# How does the classical phase integral of a rotating vibrator reproduce the spectroscopic high-temperature correction?

**Question.** I have two routes to the internal partition function of a diatomic molecule. One is the classical phase integral over the potential $V(r)$. The other is a sum over levels with the constants $\omega$, $x$, $B$, $\alpha$ and $D$, which at high temperature gives the rigid-rotor, harmonic-oscillator value times $1+(2x+\delta+8\gamma)/u$. The first route knows nothing of levels, and the second never mentions $V$. How do I get from one to the other with Dunham's form of the potential, and what comes out for something like CO at 4000 K?

---

**Answer.** Expand the phase integral about the minimum of $V$, and express the spectroscopic constants through the same potential coefficients. The two corrections then agree term by term. The six problems below build this up.

**Conventions.**

- $\mu$ is the reduced mass, $r_e$ the position of the minimum, and $\xi=(r-r_e)/r_e$.
- $B=\hbar^2/(2\mu r_e^2)$ and $\omega$ are energies; $\omega$ is $\hbar$ times the angular frequency of small vibrations.
- Energies are counted from the minimum of $V$, so the zero-point energy stays in the levels.
- The two nuclei are different and the electronic state is a non-degenerate one without angular momentum. The motion of the centre of mass is left out.
- The potential is $V=a_0\xi^2(1+a_1\xi+a_2\xi^2)$ with $a_0>0$ and $a_1^2<4a_2$.

The last condition gives $1+a_1\xi+a_2\xi^2\ge c_0$ with $c_0=1-a_1^2/(4a_2)>0$. Hence $V\ge c_0a_0\xi^2$: the minimum at $\xi=0$ is the global one, and the integral over all $r$ converges.

## Problem 1: from phase space to one radial integral

*Show that*
$$q_{\rm cl}=\left(\frac{2\pi\mu kT}{h^2}\right)^{3/2}4\pi\int_0^\infty r^2e^{-V(r)/kT}\,dr .$$

**Solution.** The relative motion has three coordinates and three momenta, with $H=\mathbf p^2/2\mu+V(r)$. The classical partition function is
$$q_{\rm cl}=\frac1{h^3}\int d^3p\,d^3r\;e^{-H/kT}.$$
Each Cartesian momentum gives the Gaussian integral
$$\int_{-\infty}^{\infty}e^{-p^2/2\mu kT}dp=\sqrt{2\pi\mu kT}.$$
Three such factors, divided by $h^3$, make the prefactor. Since $V$ depends on $r$ alone, the angles of $\mathbf r$ give $4\pi$, and $r^2\,dr$ remains. Rotation and vibration are both contained in this integral, with no assumption that they separate.

## Problem 2: the leading term

*Write the integral in terms of $\xi$, and show that its harmonic part is $(kT)^2/(B\omega)$.*

**Solution.** The small-vibration frequency fixes $a_0$. From $a_0\xi^2=\tfrac12\mu(\omega/\hbar)^2r_e^2\xi^2$ and $\mu r_e^2/\hbar^2=1/(2B)$,
$$a_0=\frac{\omega^2}{4B}.$$
The same expression for $\mu r_e^2$ gives $2\pi\mu kT\,r_e^2/h^2=kT/(4\pi B)$. With $r=r_e(1+\xi)$ the partition function becomes
$$q_{\rm cl}=4\pi\left(\frac{kT}{4\pi B}\right)^{3/2}\int_{-1}^{\infty}(1+\xi)^2e^{-V/kT}\,d\xi .$$
Define the small parameter
$$s=\frac{kT}{2a_0}=\frac{2BkT}{\omega^2}.$$
The harmonic Boltzmann factor is then $e^{-\xi^2/2s}$, a Gaussian of variance $s$. Its integral over the whole line is $\sqrt{2\pi s}=\sqrt{4\pi BkT}/\omega$. Multiplied by the prefactor, this gives $(kT)^2/(B\omega)$, the product of the classical rotor's $kT/B$ and the classical oscillator's $kT/\omega$. Therefore
$$q_{\rm cl}=\frac{(kT)^2}{B\omega}\,J(s),\qquad J(s)=\frac1{\sqrt{2\pi s}}\int_{-1}^{\infty}(1+\xi)^2\exp\!\left[-\frac{\xi^2(1+a_1\xi+a_2\xi^2)}{2s}\right]d\xi .$$

## Problem 3: the Laplace expansion

*Find $J(s)$ through first order in $s$.*

**Solution.** Put $\xi=\sqrt s\,z$. Then
$$J=\frac1{\sqrt{2\pi}}\int_{-1/\sqrt s}^{\infty}(1+\sqrt s\,z)^2\exp\!\left[-\frac{z^2}2-\frac{\sqrt s\,a_1z^3}2-\frac{s\,a_2z^4}2\right]dz .$$
By the bound on $V$, the exponential is at most $e^{-c_0z^2/2}$. Moving the lower limit to $-\infty$ therefore changes $J$ by an amount that vanishes faster than any power of $s$, and Laplace's method applies.

Expand everything except $e^{-z^2/2}$ in powers of $\sqrt s$.

- Order $\sqrt s$: the factor is $2z-\tfrac12a_1z^3$. It is odd and integrates to zero.
- Order $s$: four terms arise. The weight gives $z^2$. The weight's linear term times the cubic term gives $-a_1z^4$. The quartic term gives $-\tfrac12a_2z^4$. Half the square of the cubic term gives $\tfrac18a_1^2z^6$.

The Gaussian averages of $z^2$, $z^4$ and $z^6$ are 1, 3 and 15. The order $s^{3/2}$ is odd again, so the remainder is of order $s^2$:
$$\boxed{\,q_{\rm cl}=\frac{(kT)^2}{B\omega}\left[1+\frac{2BkT}{\omega^2}\left(1-3a_1-\frac{3a_2}2+\frac{15a_1^2}8\right)+O(s^2)\right]}$$

The term $-3a_1$ couples the volume element $r^2dr$ to the skewness of the well. For $a_1<0$ the well is softer on the outer side, where $r^2$ is larger, and the term raises $q_{\rm cl}$.

## Problem 4: spectroscopic constants from the same potential

*With $n=v+\tfrac12$ and $j=J(J+1)$, write the levels as*
$$E=\omega n-\omega x\,n^2+(B-\alpha n)j-Dj^2 .$$
*Find $x$, $\alpha$ and $D$ to leading order in $\gamma=B/\omega$.*

**Solution.** The radial equation for $r$ times the radial wave function has the potential $V+Bj/(1+\xi)^2$. Set $\xi=\sqrt{2\gamma}\,y$. The Hamiltonian without rotation is
$$H=\omega\left[\tfrac12(p_y^2+y^2)+a_1\sqrt{\gamma/2}\;y^3+a_2\gamma\,y^4\right],$$
where $p_y=-i\,d/dy$.

**Anharmonicity.** The quartic term enters in first order, with $\langle y^4\rangle=\tfrac32n^2+\tfrac38$. The cubic term enters in second order. Its squared matrix elements are $\tfrac98(v+1)^3$ and $\tfrac98v^3$ for steps of one quantum up and down, and $\tfrac18(v+1)(v+2)(v+3)$ and $\tfrac18v(v-1)(v-2)$ for steps of three. Divided by the energy differences in units of $\omega$, they sum to
$$-\tfrac98\left[(v+1)^3-v^3\right]-\tfrac1{24}\left[(v+1)(v+2)(v+3)-v(v-1)(v-2)\right]=-\tfrac{15}4n^2-\tfrac7{16}.$$
This is multiplied by $\omega a_1^2\gamma/2$. Collecting the coefficient of $n^2$ gives
$$x=\gamma\left(\frac{15a_1^2}8-\frac{3a_2}2\right).$$
The terms free of $n$ are constants proportional to $\omega\gamma=B$. They are taken up in Problem 5.

**Rotation-vibration coupling.** Expand $Bj/(1+\xi)^2=Bj(1-2\xi+3\xi^2-\dots)$. In the oscillator state $\langle\xi^2\rangle=2\gamma n$. The mean force vanishes in a stationary state, so to this order $2\langle\xi\rangle+3a_1\langle\xi^2\rangle=0$, and $\langle\xi\rangle=-3a_1\gamma n$. The term linear in $j$ is then $Bj[1+6\gamma(1+a_1)n]$, which means
$$\delta\equiv\frac\alpha B=-6\gamma(1+a_1).$$

**Centrifugal stretching.** The linear term $-2Bj\xi$ moves the minimum of $a_0\xi^2$ to $\xi=Bj/a_0$ and lowers it by $B^2j^2/a_0$. Hence
$$D=\frac{4B^3}{\omega^2}.$$

## Problem 5: the level sum at high temperature

*Expand $q=\sum_{v,J}(2J+1)e^{-E/kT}$ to first order in $x$, $\alpha$ and $D$, take the classical limit, and compare with Problem 3.*

**Solution.** Let $u=\omega/kT$. Expanding the Boltzmann factor in the corrections before summing gives the rigid-rotor, harmonic-oscillator sum times
$$1+\frac{\omega x\langle n^2\rangle+\alpha\langle n\rangle\langle j\rangle+D\langle j^2\rangle}{kT}.$$

The vibrational sum is geometric: $\sum_v e^{-un}=1/[2\sinh(u/2)]$. Differentiation with respect to $u$ yields
$$\langle n\rangle=\tfrac12\coth\frac u2,\qquad \langle n^2\rangle=\frac14+\frac1{2\sinh^2(u/2)} .$$
As $u\to0$ these become $1/u$ and $2/u^2$.

For the rotor, $2J+1$ is the derivative of $j$ with respect to $J$. As $B/kT\to0$ the sum therefore passes into $\int_0^\infty dj\,e^{-Bj/kT}$, with $\langle j\rangle\to kT/B$ and $\langle j^2\rangle\to2(kT/B)^2$.

The three corrections become

- anharmonicity: $\omega x\cdot2/(u^2kT)=2x/u$;
- coupling: $\alpha/(uB)=\delta/u$;
- stretching: $2DkT/B^2=8BkT/\omega^2=8\gamma/u$.

Their sum is $(2x+\delta+8\gamma)/u$. Now insert the relations of Problem 4:
$$2x+\delta+8\gamma=\gamma\left(\frac{15a_1^2}4-3a_2-6-6a_1+8\right)=2\gamma\left(1-3a_1-\frac{3a_2}2+\frac{15a_1^2}8\right).$$
Since $2\gamma/u=2BkT/\omega^2=s$, this is the correction of Problem 3.

The factors of $\hbar$ show why the match is possible. At fixed $V$, $\mu$ and $T$, the quantities $x$, $\delta$, $\gamma$ and $u$ are all proportional to $\hbar$, so the ratio $(2x+\delta+8\gamma)/u$ has no $\hbar$ in it. The constants left over in Problem 4 are proportional to $B$, hence to $\hbar^2$, and drop out in the classical limit.

## Problem 6: a model of CO at 4000 K

*Take masses of 12 amu and 16 amu. Assume $r_e=$ 1.1 Å, $\omega/hc=$ 2200 cm⁻¹, $a_1=$ −2.7 and $a_2=$ 4.5. Find $q_{\rm cl}$ and its correction, and test the expansion against the integral.*

**Solution.** The four assumed parameters define a model vibrator with the masses of CO, and the numbers below belong to that model. They satisfy $a_1^2<4a_2$.

The masses and $r_e$ give $B/hc=$ 2.032 cm⁻¹. With $kT/hc=$ 2780 cm⁻¹ the parameters of the expansion are

- $u=$ 0.791,
- $s=$ 0.00233,
- $1-3a_1-\tfrac32a_2+\tfrac{15}8a_1^2=$ 16.0.

The leading term is $(kT)^2/(B\omega)=$ 1729. The correction splits as follows.

| Source | Term | Contribution in % |
|---|---|---|
| anharmonicity | $2x/u$ | 1.61 |
| rotation-vibration coupling | $\delta/u$ | 1.19 |
| centrifugal stretching | $8\gamma/u$ | 0.934 |
| sum | $s\,(1-3a_1-\tfrac32a_2+\tfrac{15}8a_1^2)$ | 3.74 |

The expansion through first order therefore gives
$$q_{\rm cl}\approx\frac{(kT)^2}{B\omega}\,(1+\text{sum}),$$
which is **1794**.

**Test against the integral.** Numerical quadrature of the radial integral of Problem 1, from $r=0$ up to $z=$ 20, gives 1792. The first-order result deviates from it by 0.12 %, which is less than a tenth of the correction itself.

The first-order line lies above the curve from the radial integral, and the gap between them widens as the temperature rises. Both show the relative correction to $(kT)^2/(B\omega)$ as a function of $T$, with the masses, $r_e$, $\omega$, $a_1$ and $a_2$ of the model held fixed.

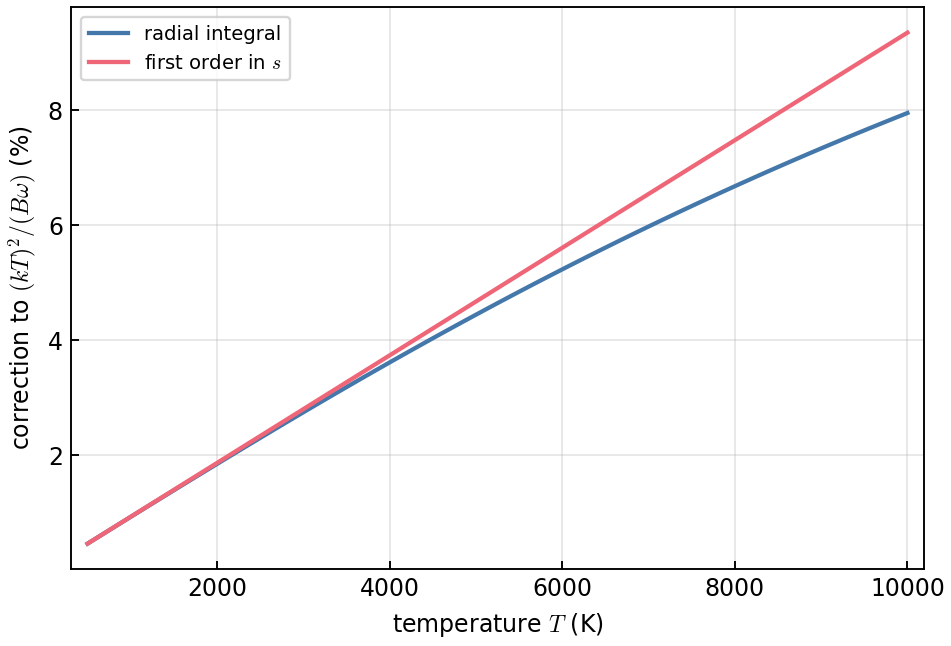

**What the classical limit leaves out.** Problem 5 also supplies the harmonic quantum sum, $1/[2\sinh(u/2)]$ in place of $1/u$. The ratio of the two is
$$\frac{u/2}{\sinh(u/2)},$$
here 0.9744. Quantization of the harmonic vibration thus lowers the partition function by 2.56 %, more than half of what the correction above adds. For a partition function of this model at 4000 K, the classical vibrational factor $1/u$ should therefore be replaced by the quantum one when the correction is kept.